# How close can a slow electron come to the nucleus?

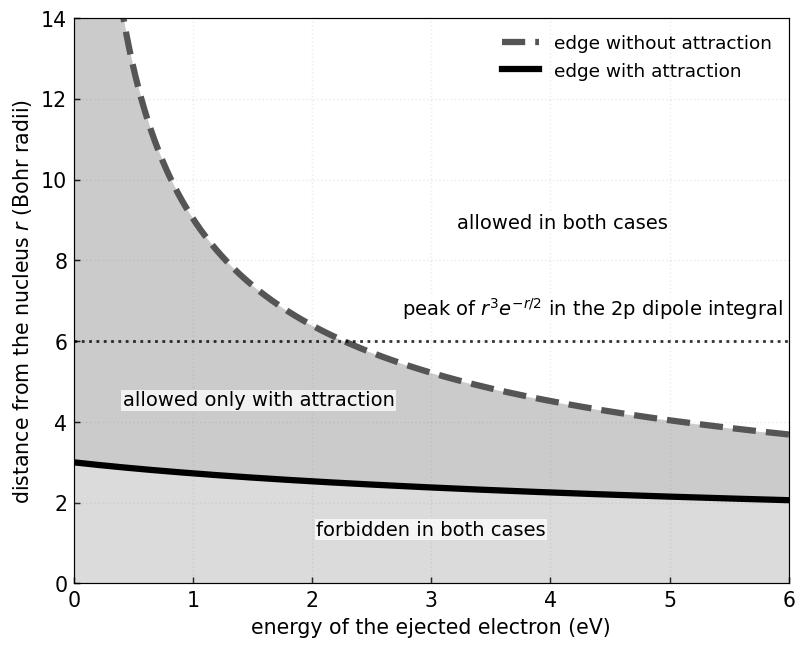

Light knocks an electron out of a hydrogen atom's 2p level. Usually it leaves as a d wave, the case calculated here, with angular momentum of fixed size $L$.

**Step 1: turning costs energy.** At distance $r$, an electron of mass $m$ needs at least

$$E_\text{turn}=\frac{L^2}{2mr^2}$$

for its sideways motion. Halve the distance and the cost is four times as high.

**Step 2: no attraction.** The electron must pay from its own energy $E$. The dashed edge marks where $E=E_\text{turn}$, so its distance grows as $1/\sqrt{E}$. That is why it shoots upwards on the left: an electron with almost no energy can pay only far out.

**Step 3: with attraction.** The nucleus now contributes an energy proportional to $1/r$. Far out, this falls more slowly than the cost, so it can pay the whole bill even at $E=0$. The solid edge therefore starts at a finite height.

These edges are classical limits. The electron's wave leaks past them, but fades inwards.

**Step 4: estimate the nucleus's contribution.** How much energy does the attraction supply where the solid edge meets the left axis? There $E=0$, so it equals the turning cost at that distance. The dashed edge tells you this cost, but it doesn't come down that far within the plot.

So start higher up. Find where the dashed edge crosses the dotted line and read the energy below. This is the turning cost at 6 Bohr radii. The solid edge starts at half that distance, so multiply your reading by four.

Check the result with Coulomb's law, which gives $27.2\ \text{eV}/r$, with $r$ in Bohr radii: at $r=3$, about 9 eV.

This also explains why the solid edge is so flat. Across the whole plot the electron gains only 6 eV of its own, less than the nucleus already supplies at the start.